# The Thomas–Reiche–Kuhn sum rule and the size–gap bound

**Student:** How can the spacing of two levels limit the size of a state if nobody tells me the potential?

**Lecturer:** Through a sum over transitions from which the potential drops out. We build it in eight problems, under the following premises. One particle of constant mass $m$, without spin or magnetic field, has the Hamiltonian

$$H=-\frac{\hbar^2}{2m}\nabla^2+V.$$

The potential $V$ is a real, smooth function of position that grows at large distances at least like a positive power of the distance. The spectrum is then discrete, and the eigenfunctions form a complete orthonormal set. They decay faster than any power, so integrations by parts leave no terms at infinity.

Levels $E_1\le E_2\le\dots$ are counted from 1, $z$ is any Cartesian coordinate, and $z_{kn}=\langle k|z|n\rangle$. In one dimension, and for the radial equation at fixed angular momentum, we take real eigenfunctions and use Sturm's oscillation theorem: the levels are nondegenerate, and the $n$th eigenfunction has $n-1$ interior nodes.

## Problem 1: The sum rule

*Show that every eigenstate $n$, in one, two or three dimensions, obeys the Thomas–Reiche–Kuhn sum rule*

$$\sum_k (E_k-E_n)\,|z_{kn}|^2=\frac{\hbar^2}{2m}. \tag{1}$$

### Solution

**Lecturer:** Commute $H$ with $z$. The potential acts by multiplication and commutes with $z$. For the kinetic term, the product rule gives $\nabla^2(z\psi)=z\nabla^2\psi+2\,\partial_z\psi$. Hence $[H,z]=-(\hbar^2/m)\,\partial_z$, which on an eigenfunction reads

$$(H-E_n)(z\psi_n)=-\frac{\hbar^2}{m}\,\partial_z\psi_n. \tag{2}$$

Since $[z,\partial_z]=-1$, a second commutator gives $[z,[H,z]]=\hbar^2/m$.

**Student:** That is a constant. I see no sum over states in it.

**Lecturer:** Write the same operator out as $2zHz-z^2H-Hz^2$ and take its expectation value in the state $n$. In the last two terms $H$ acts on that state and becomes $E_n$, so

$$\frac{\hbar^2}{m}=2\,\langle n|z(H-E_n)z|n\rangle.$$

Insert $\sum_k|k\rangle\langle k|=1$ next to $H$ and divide by 2. That is (1). Now define the dimensionless oscillator strength of the transition from $n$ to $k$, in terms of which the rule becomes a sum to one:

$$f_{kn}=\frac{2m}{\hbar^2}(E_k-E_n)\,|z_{kn}|^2,\qquad \sum_k f_{kn}=1. \tag{3}$$

With this convention upward transitions count positive and downward transitions negative.

**Student:** Then I have a contradiction. Your definition gives $f_{kn}=-f_{nk}$. If I sum over both indices, the terms cancel in pairs, yet each initial state is supposed to contribute 1.

**Lecturer:** Do it for the lowest $N$ initial states. The pairs with both indices at most $N$ do cancel, and what remains is

$$\sum_{n\le N}\ \sum_{k>N}f_{kn}=N.$$

The strength sits in the transitions that leave your set, however large you make it. Your argument does prove something: in a space with finitely many states nothing would lie outside the set, so (3) cannot hold for all the states of such a space.

## Problem 2: The bound in one dimension

*Let $\Delta=E_2-E_1$, and let $\sigma^2=\langle z^2\rangle-\langle z\rangle^2$ be the variance of position in the ground state. Prove that*

$$\sigma^2\le\frac{\hbar^2}{2m\Delta}, \tag{4}$$

*and find all potentials for which equality holds.*

### Solution

**Lecturer:** Completeness gives $\langle z^2\rangle=\sum_k|z_{k1}|^2$. The term $k=1$ is $\langle z\rangle^2$, so $\sigma^2=\sum_{k\ge2}|z_{k1}|^2$. Express each matrix element through its strength, and call the ratio of the two sides of (4) $\eta$:

$$\eta=\frac{2m\Delta\,\sigma^2}{\hbar^2}=\sum_{k\ge2}f_{k1}\,\frac{\Delta}{E_k-E_1}. \tag{5}$$

No strength out of the ground state is negative, the strengths add up to 1, and each fraction is at most 1. Thus $\eta\le1$, which is (4). Keeping the first term alone gives a lower limit as well:

$$f_{21}\le\eta\le1. \tag{6}$$

**Student:** The uncertainty relation limits $\sigma$ from below. Yours limits it from above. Doesn't one of them point the wrong way?

**Lecturer:** They compare $\sigma$ with different quantities, momentum in one case and the gap in the other. Combine $\sigma^2\langle p^2\rangle\ge\hbar^2/4$ with (4):

$$\frac{\langle p^2\rangle}{2m}\ge\frac{\hbar^2}{8m\sigma^2}\ge\frac{\Delta}{4}.$$

Together they say that the kinetic energy of the ground state is at least a quarter of the gap.

**Student:** You replaced every excitation energy by the smallest one. I would expect that to lose something in every potential.

**Lecturer:** Subtract (5) from the sum rule to see what is lost:

$$1-\eta=\sum_{k\ge3}f_{k1}\left(1-\frac{\Delta}{E_k-E_1}\right).$$

Each bracket is positive because the levels are nondegenerate. So $\eta=1$ if and only if $z_{k1}=0$ for all $k\ge3$. With $\xi=z-\langle z\rangle$, this means that $\xi\psi_1$ is a multiple of $\psi_2$, and then $(H-E_1)(\xi\psi_1)=\Delta\,\xi\psi_1$. A shift of origin does not change (2), so we get a first-order equation:

$$-\frac{\hbar^2}{m}\psi_1'=\Delta\,\xi\psi_1,\qquad \psi_1\propto\exp\left(-\frac{m\Delta\,\xi^2}{2\hbar^2}\right).$$

The Schrödinger equation then returns the potential:

$$V-E_1=\frac{\hbar^2}{2m}\frac{\psi_1''}{\psi_1}=\frac{m\Delta^2}{2\hbar^2}\,\xi^2-\frac{\Delta}{2}.$$

It is a parabola, $\tfrac12m\omega^2\xi^2$ plus a constant, with $\hbar\omega=\Delta$.

**Student:** That shows that a parabola is necessary. Is it sufficient?

**Lecturer:** Read the steps backwards. In the parabola this Gaussian, with $\hbar\omega$ in place of $\Delta$, solves the Schrödinger equation. It has no node, so it is the ground state. By (2), $\xi\psi_1$ is an eigenfunction lying $\hbar\omega$ higher. It has one node, so it is $\psi_2$. Therefore $f_{21}=\eta=1$, and with the oscillator length $b$,

$$b=\sqrt{\frac{\hbar}{m\omega}},\qquad \psi_1\propto e^{-\xi^2/2b^2},\qquad \sigma=|z_{21}|=\frac{b}{\sqrt2}. \tag{7}$$

## Problem 3: A well with infinitely many contributing levels

*For a free particle between hard walls at $z=0$ and $z=L$, find all strengths out of the ground state, add them, and evaluate $\eta$.*

### Solution

**Student:** Hard walls are not a smooth potential. Why should (1) hold?

**Lecturer:** Here the walls are the boundary condition $\psi(0)=\psi(L)=0$. The proof needs $H$ to be moved from $z\psi_n$ onto $\psi_k$ by two integrations by parts. Both functions vanish at the walls, so the boundary terms vanish, and (1) to (6) carry over.

The eigenfunctions are $\psi_k=\sqrt{2/L}\,\sin(k\pi z/L)$, with $E_k=\hbar^2\pi^2k^2/(2mL^2)$. Turn the product of two sines into a difference of cosines and use, for a positive integer $j$,

$$\int_0^L z\cos\frac{j\pi z}{L}\,dz=\frac{L^2\,[(-1)^j-1]}{j^2\pi^2}.$$

The element $z_{k1}$ vanishes for odd $k\ge3$. For even $k$,

$$z_{k1}=-\frac{8Lk}{\pi^2(k^2-1)^2},\qquad f_{k1}=\frac{64}{\pi^2}\,\frac{k^2}{(k^2-1)^3}.$$

**Student:** Every term has $\pi^2$ in the denominator. How can they add up to 1?

**Lecturer:** Use partial fractions, with $A=1/(k-1)$ and $B=1/(k+1)$:

$$\frac{k^2}{(k^2-1)^3}=\frac{A^3-B^3}{8}+\frac{A^2+B^2}{16}-\frac{A-B}{16}.$$

Summed over $k=2,4,6,\dots$, the two differences telescope to 1 each. The reciprocal squares of the odd numbers add up to $\pi^2/8$, so $A^2+B^2$ sums to $\pi^2/4-1$. The total is

$$\frac18+\frac1{16}\left(\frac{\pi^2}{4}-1\right)-\frac1{16}=\frac{\pi^2}{64},$$

and the strengths add up to 1. For the size, integrate $(z-L/2)^2\psi_1^2$ over the well:

$$\sigma^2=L^2\left(\frac1{12}-\frac1{2\pi^2}\right),\qquad \Delta=\frac{3\pi^2\hbar^2}{2mL^2},\qquad \eta=\frac{\pi^2}{4}-\frac32. \tag{8}$$

Numerically $f_{21}$ is 0.9607 and $\eta$ is 0.9674, in the order that (6) demands. The inequality is strict because the levels $k=4,6,\dots$ hold the remaining 3.93 percent of the strength.

## Problem 4: Angular weights in a central field

*In three dimensions let $V=V(r)$. Average the strengths over the orientation of the initial state, and separate them into an angular and a radial factor.*

### Solution

**Lecturer:** Write the eigenfunctions as $u_{nl}(r)\,Y_{l\mu}(\theta,\varphi)/r$. The magnetic quantum number is called $\mu$ because $m$ is the mass, and the spherical harmonics have the Condon–Shortley phases. The radial functions are normalized by $\int_0^\infty u_{nl}^2\,dr=1$, start as $r^{l+1}$ at the origin, and obey

$$h_lu_{nl}=E_{nl}u_{nl},\qquad h_l=-\frac{\hbar^2}{2m}\frac{d^2}{dr^2}+\frac{\hbar^2l(l+1)}{2mr^2}+V(r).$$

The index $n=1,2,\dots$ counts the levels within one $l$, and s, p, d stand for $l=0,1,2$. Thus 1p is the lowest level with $l=1$.

Now $z=r\cos\theta$, and the recurrence relation of the spherical harmonics is

$$\cos\theta\;Y_{l\mu}=a_{l+1,\mu}Y_{l+1,\mu}+a_{l\mu}Y_{l-1,\mu},\qquad a_{l\mu}=\sqrt{\frac{l^2-\mu^2}{4l^2-1}}.$$

So $z$ conserves $\mu$ and leads to $l'=l\pm1$. For $l=0$ the second term is absent. The mean of $\mu^2$ over the $2l+1$ values from $-l$ to $l$ is $l(l+1)/3$. Inserting it into $a_{l+1,\mu}^2$ and $a_{l\mu}^2$ gives their averages,

$$w_+=\frac{l+1}{3(2l+1)},\qquad w_-=\frac{l}{3(2l+1)}. \tag{9}$$

The strength, averaged over the initial $\mu$ and summed over the final one, is therefore

$$\bar f(nl\to n'l')=\frac{2m}{\hbar^2}\,w_\pm\,(E_{n'l'}-E_{nl})\,R_{n'l'}^2, \tag{10}$$

where $R_{n'l'}=\int_0^\infty u_{n'l'}\,r\,u_{nl}\,dr$ is the radial integral for the given initial state.

**Student:** But $w_++w_-=1/3$. Haven't you lost two thirds of the sum rule?

**Lecturer:** The weights add up to the orientation average of $\cos^2\theta$, so they divide $\langle z^2\rangle=\langle r^2\rangle/3$ between the two channels. The sum rule also contains the energy differences, and those are still to be summed.

## Problem 5: The sum rule for each channel

*Sum (10) over $n'$ separately for $l'=l+1$ and $l'=l-1$.*

### Solution

**Lecturer:** Abbreviate $u=u_{nl}$ and $E=E_{nl}$. For a fixed $l'$ the functions $u_{n'l'}$ are complete on the half-line, and the $R_{n'l'}$ are the expansion coefficients of $ru$. Hence

$$\sum_{n'}R_{n'l'}^2=\langle r^2\rangle_{nl} \tag{11}$$

and

$$\sum_{n'}(E_{n'l'}-E)R_{n'l'}^2=\int_0^\infty ru\,(h_{l'}-E)(ru)\,dr.$$

The origin contributes no boundary term, since $ru$ and $u_{n'l'}$ both vanish there.

**Student:** Now you are stuck. The function $u$ belongs to $h_l$, and the operator in the integral is $h_{l'}$.

**Lecturer:** Their difference is a centrifugal term and does not contain $V$. With $\lambda=l'(l'+1)-l(l+1)$ it is $h_{l'}-h_l=\hbar^2\lambda/(2mr^2)$. The product rule, used as in (2), then gives

$$(h_{l'}-E)(ru)=-\frac{\hbar^2}{m}u'+\frac{\hbar^2\lambda}{2m}\,\frac{u}{r}. \tag{12}$$

Multiply by $ru$ and integrate. In the first term, integration by parts gives $\int_0^\infty r\,uu'\,dr=-\tfrac12$. In the second, the powers of $r$ cancel and leave the normalization integral. So

$$\sum_{n'}(E_{n'l'}-E_{nl})R_{n'l'}^2=\frac{\hbar^2}{2m}(1+\lambda). \tag{13}$$

For $l'=l+1$ we have $1+\lambda=2l+3$, and for $l'=l-1$ we have $1+\lambda=-(2l-1)$. Multiplying by the weights (9) gives the total strengths of the two channels:

$$F_+=\frac{(l+1)(2l+3)}{3(2l+1)},\qquad F_-=-\frac{l(2l-1)}{3(2l+1)}. \tag{14}$$

The numerators add up to $6l+3$, so $F_++F_-=1$, as (3) requires.

| $l$ | $F_+$ | $F_-$ |
|---|---|---|
| 0 | $1$ | $0$ |
| 1 | $10/9$ | $-1/9$ |
| 2 | $7/5$ | $-2/5$ |
| 3 | $12/7$ | $-5/7$ |

**Student:** Rule (3) holds for each state separately. Why did we have to average?

**Lecturer:** The total does not need the average, but the split depends on it. Keep $a_{l+1,\mu}^2$ and $a_{l\mu}^2$ in place of the weights, and (13) gives the two channel sums

$$\frac{(l+1)^2-\mu^2}{2l+1}\qquad\text{and}\qquad-\frac{l^2-\mu^2}{2l+1}.$$

They add up to 1 for every $\mu$, and their averages are (14).

**Student:** A negative sum needs a downward transition. What if I start from the lowest level of a given $l\ge1$, and the potential puts nothing with $l-1$ below it?

**Lecturer:** Then (13) would have a nonnegative left side and a negative right side, so no such potential satisfies our premises. At least one level with $l-1$ lies below $E_{1l}$, and you have proved the ordering

$$E_{1s}<E_{1p}<E_{1d}<\dots \tag{15}$$

In particular, the ground state is 1s.

## Problem 6: The bound in a central field

*Prove that the ground state obeys*

$$\langle r^2\rangle_{1s}\le\frac{3\hbar^2}{2m\,(E_{1p}-E_{1s})}. \tag{16}$$

*Extend the bound to the lowest level of each $l$, and find what equality requires.*

### Solution

**Lecturer:** Start from the level $1l$ and take the channel $l'=l+1$. Every energy difference in (13) is at least $\Delta_l=E_{1,l+1}-E_{1l}$, which is positive by (15). With (11),

$$\frac{\hbar^2}{2m}(2l+3)\ge\Delta_l\sum_{n'}R_{n',l+1}^2=\Delta_l\,\langle r^2\rangle_{1l}.$$

Dividing by $\Delta_l$ gives

$$\langle r^2\rangle_{1l}\le\frac{(2l+3)\,\hbar^2}{2m\Delta_l}, \tag{17}$$

and $l=0$ is (16).

**Student:** In one dimension the gap ran to the first excited level. You never showed that 1p lies below 2s.

**Lecturer:** The proof does not use that. The operator $z$ takes an s state into p states, so 2s has zero strength and is absent from the sum. The smallest energy difference that does occur is $E_{1p}-E_{1s}$.

Equality in (17) requires $R_{n',l+1}=0$ for all $n'\ge2$, so that $ru$ is a multiple of $u_{1,l+1}$. The left side of (12) is then $\Delta_l\,ru$, and $\lambda=2(l+1)$. Put $\Delta_l=\hbar\omega$ and $b^2=\hbar/(m\omega)$ to obtain

$$u'=\left(\frac{l+1}{r}-\frac{r}{b^2}\right)u,\qquad u\propto r^{l+1}e^{-r^2/2b^2}. \tag{18}$$

This function has

$$\frac{u''}{u}=\frac{l(l+1)}{r^2}-\frac{2l+3}{b^2}+\frac{r^2}{b^4}.$$

In the radial equation the centrifugal term cancels, leaving

$$V-E_{1l}=\tfrac12m\omega^2r^2-\left(l+\tfrac32\right)\hbar\omega. \tag{19}$$

Equality for any one $l$ thus forces the potential to be an isotropic parabola.

## Problem 7: The isotropic parabola

*For $V=\tfrac12m\omega^2r^2$, show that (17) is an equality for every $l$. Find the individual strengths out of 1s and 1p, and compare them with (14).*

### Solution

**Lecturer:** By (19), the function (18) solves the radial equation with energy $(l+\tfrac32)\hbar\omega$. It has no interior node, so it is $u_{1l}$, and $\Delta_l=\hbar\omega$ for every $l$. One integration by parts gives the ratio of Gaussian integrals

$$\langle r^2\rangle_{1l}=\frac{\int_0^\infty r^{2l+4}e^{-r^2/b^2}dr}{\int_0^\infty r^{2l+2}e^{-r^2/b^2}dr}=\left(l+\tfrac32\right)b^2, \tag{20}$$

which equals the right side of (17). Since $ru_{1l}$ is a multiple of $u_{1,l+1}$, that one level takes the whole channel $l+1$, with $R^2=(l+\tfrac32)b^2$ by (11).

**Student:** Then I can break (14). The radial integral between 1s and 1p has $R^2=\tfrac32b^2$ in either direction. Going down from 1p, with $w_-=1/9$, formula (10) gives $-1/3$. Your table says $-1/9$, and no other s level lies below 1p.

**Lecturer:** The channel $l-1$ includes the s levels above 1p as well. Substitution in the radial equation shows that

$$u_{2s}\propto r\left(\frac32-\frac{r^2}{b^2}\right)e^{-r^2/2b^2}$$

is an eigenfunction with energy $\tfrac72\hbar\omega$. It has one interior node, so it is indeed 2s, and it lies $\hbar\omega$ above 1p. The function $ru_{1p}\propto r^3e^{-r^2/2b^2}$ is a linear combination of $u_{1s}$ and $u_{2s}$, so these two exhaust the channel. By (11), the share of 2s is $R^2=\tfrac52b^2-\tfrac32b^2=b^2$. In (10), each strength is now twice the product of the three middle columns:

| Transition | Energy change in $\hbar\omega$ | $R^2/b^2$ | Weight | $\bar f$ |
|---|---|---|---|---|
| 1s → 1p | $1$ | $3/2$ | $1/3$ | $1$ |
| 1p → 1d | $1$ | $5/2$ | $2/9$ | $10/9$ |
| 1p → 1s | $-1$ | $3/2$ | $1/9$ | $-1/3$ |
| 1p → 2s | $1$ | $1$ | $1/9$ | $2/9$ |

The last two strengths add up to $-1/9$, and all three channel sums agree with (14).

## Problem 8: A parabolic AlGaAs well

*Model one conduction electron in a graded $\mathrm{Al}_x\mathrm{Ga}_{1-x}\mathrm{As}$ layer by an envelope function with a constant, isotropic effective mass $m$, assumed to be 0.07 times the free-electron mass. Take the band edge to be $V=\gamma x$, with an assumed slope $\gamma$ of 0.8 eV. The aluminium fraction is graded as $x=x_w(2z/W)^2$, where the width $W$ is 100 nm and the edge value $x_w$ is 0.3. In the model, the parabola $V(z)$ continues beyond $|z|=W/2$.*

*(a) Find the gap and the ground-state width, and compare them with (4) and with a hard-wall well of the same gap.*

*(b) Can another grading keep this gap and widen the ground state to a $\sigma$ of 8 nm?*

*(c) Apply (16) to a spherical well with the same grading in $r$.*

### Solution

**Student:** The electron is free in the plane of the layer, so its spectrum is not discrete.

**Lecturer:** The motion separates. The envelope is a plane wave of in-plane wave vector $\mathbf K$ times $\psi_k(z)$, with energy $E_k+\hbar^2K^2/2m$. The operator $z$ conserves $\mathbf K$, so the in-plane energy cancels from every difference, and Problem 2 applies to $\psi_k(z)$.

For (a), equate $\gamma x_w(2z/W)^2$ with $\tfrac12m\omega^2z^2$:

$$\Delta=\hbar\omega=\hbar\sqrt{\frac{8\gamma x_w}{mW^2}}.$$

The model's band edge rises by 240 meV between the centre and $|z|=W/2$, and its gap is 14.5 meV. By (7), the oscillator length $b$ is 8.68 nm and the width $\sigma$ is 6.14 nm. The limit that (4) computes from the gap, $\hbar/\sqrt{2m\Delta}$, is 6.14 nm. The well saturates the bound, and its lowest transition carries the whole sum rule, $f_{21}=1$.

By (8), a hard-wall well with the same mass and gap has a width $L$ of 33.4 nm. Its $\sigma$ is 6.03 nm, smaller by the factor $\sqrt\eta$, which is 0.984.

**Student:** An aluminium fraction cannot grow without limit. How much of your ground state lies where you continued the parabola by assumption?

**Lecturer:** Integrate the Gaussian density over $|z|>W/2$. The probability is $\operatorname{erfc}[W/(\sqrt8\,\sigma)]$, which is 3.7 × 10⁻¹⁶. The saturation itself is a statement about the continued parabola: by Problem 2, every potential within our premises that is not a parabola has $\eta<1$.

**Student:** For (b), I have a whole function $x(z)$ to adjust and two numbers to meet. Surely some profile does it.

**Lecturer:** The profile enters through $V$, and (4) holds for every $V$ within our premises. Solved for the gap, it reads $\Delta\le\hbar^2/(2m\sigma^2)$. A $\sigma$ of 8 nm allows a gap of at most 8.50 meV, which is less than 14.5 meV. So no grading does it. At a given gap and mass, the parabola already has the widest ground state.

How wide can the ground state be at each gap? For a mass of 0.07 times the free-electron mass, the plot shows the limit $\sigma=\hbar/\sqrt{2m\Delta}$, which the parabola attains, and the $\sigma$ of a hard-wall well just below it. The requested 8 nm meets the limit at a gap of 8.50 meV; at the model's 14.5 meV it lies above the limit, where no grading reaches.

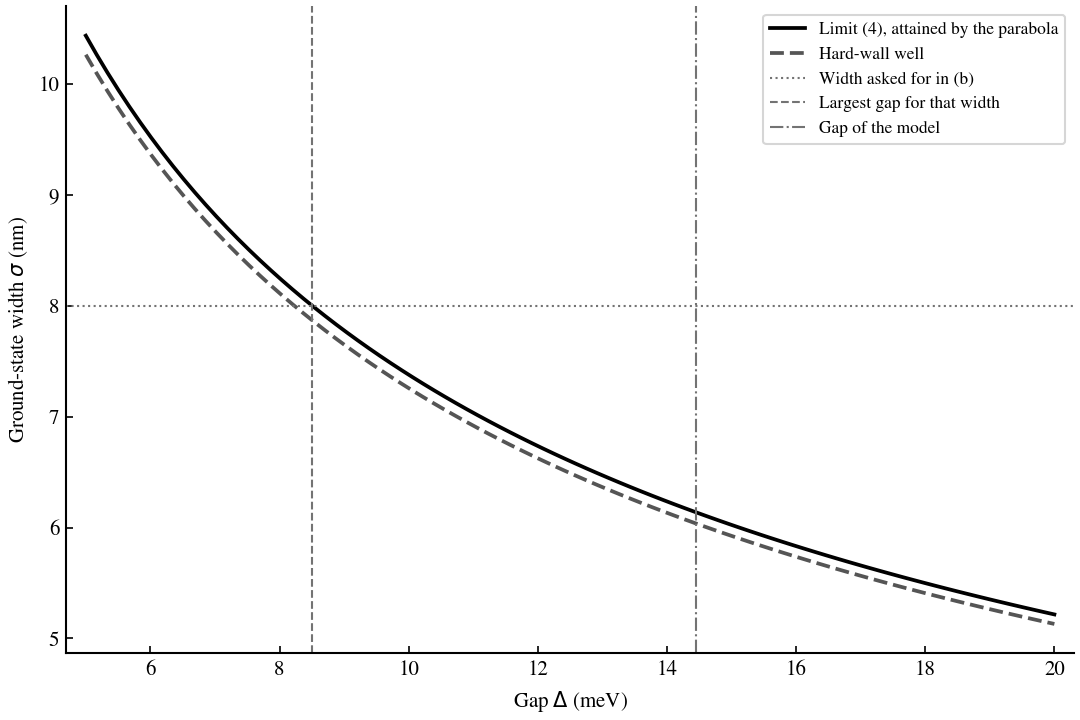

**Student:** That relies on a constant mass. Suppose the mass changes with the composition.

**Lecturer:** Then we need a new premise for the kinetic energy. At $\mathbf K=0$ take the operator $-\tfrac12\hbar^2\,\partial_z\,g(z)\,\partial_z$, where $g=1/m(z)$ is smooth and lies between two positive constants. The commutators become

$$[H,z]=-\frac{\hbar^2}{2}\,(2g\,\partial_z+g'),\qquad [z,[H,z]]=\hbar^2g.$$

The right side of (1) is replaced by $\tfrac12\hbar^2\langle g\rangle$. Every excitation energy out of the ground state is still at least $\Delta$, so

$$\sigma^2\le\frac{\hbar^2}{2\Delta}\left\langle\frac1{m(z)}\right\rangle,$$

with the width, gap and ground-state average all belonging to the new Hamiltonian. If $m(z)$ is nowhere below the constant mass that we assumed, the average is at most the reciprocal of that mass, and the answer to (b) stands.

**Student:** For (c) I return to the constant mass and replace $z$ by $r$ in the grading. The frequency is unchanged, so $E_{1p}-E_{1s}$ is again 14.5 meV. But the right side of (16) is three times that of (4). How can both be saturated?

**Lecturer:** The ground state is a product of three identical Gaussians, one for each Cartesian coordinate, so $\langle r^2\rangle=3\sigma^2=\tfrac32b^2$, in agreement with (20). Its root-mean-square radius is 10.6 nm, and the limit that (16) computes from the gap is 10.6 nm. The transition 1s → 1p takes the whole strength $F_+=1$. In both geometries, the coordinate acting on the ground state of the parabolic model produces a single excited level, so the gap fixes the size:

$$\sigma^2=\frac{\hbar^2}{2m\,(E_2-E_1)},\qquad \langle r^2\rangle_{1s}=\frac{3\hbar^2}{2m\,(E_{1p}-E_{1s})}.$$